Dear colleague,

The drift-mode ratio of bulk to sheath voltage rests on neglecting the displacement current in the bulk. Here I restore that current and evaluate its effect for a model of your SF$_6$ discharge.

Take a symmetric planar gap $L$, phasors varying as $e^{i\omega t}$, and ions immobile at the driving frequency. The uniform, quasineutral bulk has length $d=L-2s_0$ and electronegativity $\alpha=n_-/n_e$, so $n_e=n_+/(1+\alpha)$. With a constant momentum-transfer frequency $\nu_m$, the electron equation of motion gives the conductivity
\begin{equation}
\sigma=\frac{\varepsilon_0\omega_0^2}{(1+\alpha)(\nu_m+i\omega)},\qquad
\omega_0^2=\frac{e^2n_+}{\varepsilon_0m_e}.
\end{equation}

The two electron-free sheaths have equal uniform charge density $\rho$ and thicknesses $s_0\mp\xi(t)$. With a bulk field $E$, Gauss's law gives their summed voltage as $2s_0(E+\rho\xi/\varepsilon_0)$. The bracket is also the oscillating field at the electrodes, so it equals $J/(i\omega\varepsilon_0)$, where $J$ is the total current density. The same $J$ crosses the bulk, hence
\begin{equation}
V_{\rm sheaths}=\frac{2s_0J}{i\omega\varepsilon_0},\qquad
V_{\rm bulk}=Ed=\frac{Jd}{\sigma+i\omega\varepsilon_0}.
\end{equation}

The assumption enters in the last denominator. Deleting $i\omega\varepsilon_0$ there reduces $R=|V_{\rm bulk}/V_{\rm sheaths}|$ to
\begin{equation}
R_0=\frac{d}{2s_0}\,\delta,\qquad
\delta=\frac{\omega\varepsilon_0}{|\sigma|}
=(1+\alpha)\frac{\omega\sqrt{\omega^2+\nu_m^2}}{\omega_0^2}.
\end{equation}
Thus electron depletion raises $R_0$ and the ratio $\delta$ of displacement to conduction current by the same factor $1+\alpha$.

Now keep the term. With $\theta=\arctan(\nu_m/\omega)$ we have $i\omega\varepsilon_0/\sigma=-\delta e^{-i\theta}$, so the complex voltage ratio is divided by $1-\delta e^{-i\theta}$, and
\begin{equation}\label{eq:full}
\frac{R}{R_0}=\frac{1}{\sqrt{1-2\delta\cos\theta+\delta^2}}.
\end{equation}
This is the generating function of the Legendre polynomials. For $\delta<1$,
\begin{equation}
\frac{R}{R_0}=1+\delta\cos\theta+\frac{\delta^2}{2}\,(3\cos^2\theta-1)+O(\delta^3).
\end{equation}
The first correction is therefore
\begin{equation}
\frac{R-R_0}{R_0}\simeq\delta\cos\theta=(1+\alpha)\frac{\omega^2}{\omega_0^2}.
\end{equation}
It is independent of $\nu_m$ and positive: the displacement current opposes the inertial part of the electron current, so a given $J$ needs more field. Collisions enter at first order through the phase, with $V_{\rm bulk}$ acquiring an extra lag
\begin{equation}
\varphi=\arg(1-\delta e^{-i\theta})\simeq\delta\sin\theta
=(1+\alpha)\frac{\omega\nu_m}{\omega_0^2}.
\end{equation}

The radicand in Eq.~(\ref{eq:full}) equals $(\delta-\cos\theta)^2+\sin^2\theta$. As $\alpha$ grows, $R/R_0$ therefore peaks at $1/\sin\theta$ and falls through unity at $\delta=2\cos\theta$, that is, at
\begin{equation}
1+\alpha_*=\frac{2\omega_0^2}{\omega^2+\nu_m^2}.
\end{equation}
For $\delta\to\infty$, $R$ tends to the capacitive divider ratio $d/(2s_0)$, and the proportionality to $1+\alpha$ is lost.

Your conditions are 13.56 MHz, $p=100$ mTorr and $L=4$ cm. I assume a gas temperature $T=300$ K, a momentum-transfer rate coefficient $K=10^{-7}\,\mathrm{cm^3/s}$, $n_+=10^{10}\,\mathrm{cm^{-3}}$, $s_0=0.5$ cm and the three values of $\alpha$ below; the results belong to this model. Then $\nu_m=Kp/(k_BT)=3.78\,\omega$ and $d=3.0$ cm. The last two columns use the unexpanded expressions.

\begin{center}
\begin{tabular}{ccccccc}
$\alpha$ & $\delta$ & $R_0$ & $R$ & $\delta\cos\theta$ (\%) & $R/R_0-1$ (\%) & $\varphi$ (degrees)\\
\hline
$100$ & $0.0900$ & $0.270$ & $0.275$ & $2.3$ & $2.0$ & $5.1$\\
$300$ & $0.268$ & $0.805$ & $0.833$ & $6.9$ & $3.4$ & $15.6$\\
$1000$ & $0.892$ & $2.68$ & $2.31$ & $22.8$ & $-13.6$ & $48.2$
\end{tabular}
\end{center}

Up to $\alpha_*=573$, the displacement current raises the amplitude ratio by at most 3.4\%, although the extra lag reaches 30 degrees at $\alpha_*$. Beyond $\alpha_*$, as in the last row, the first-order term has the wrong sign, and you need Eq.~(\ref{eq:full}).

The ratio $R/R_0$ is plotted against $\alpha$ for $\nu_m=3.78\,\omega$ and $n_+=10^{10}\,\mathrm{cm^{-3}}$, together with its expansions to first and second order in $\delta$. The full result peaks at 1.034 near $\alpha=290$ and falls through unity at $\alpha_*$, while the first-order line keeps rising. The second-order term reproduces the turnover but underestimates the fall beyond $\alpha_*$.

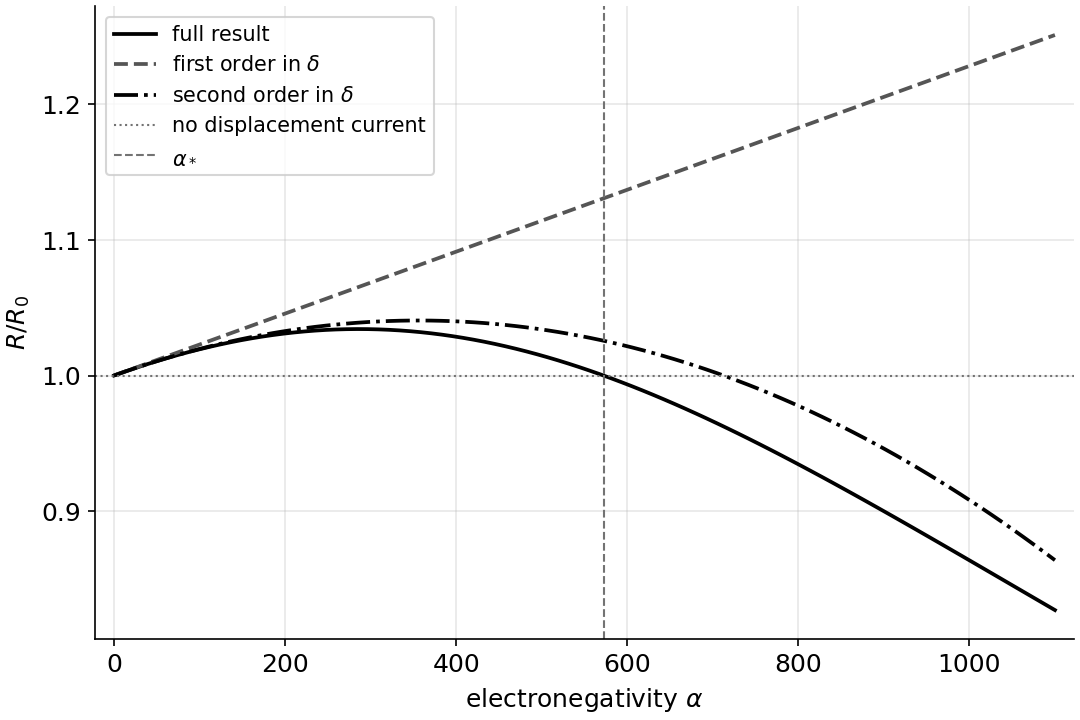

Yours,

A theorist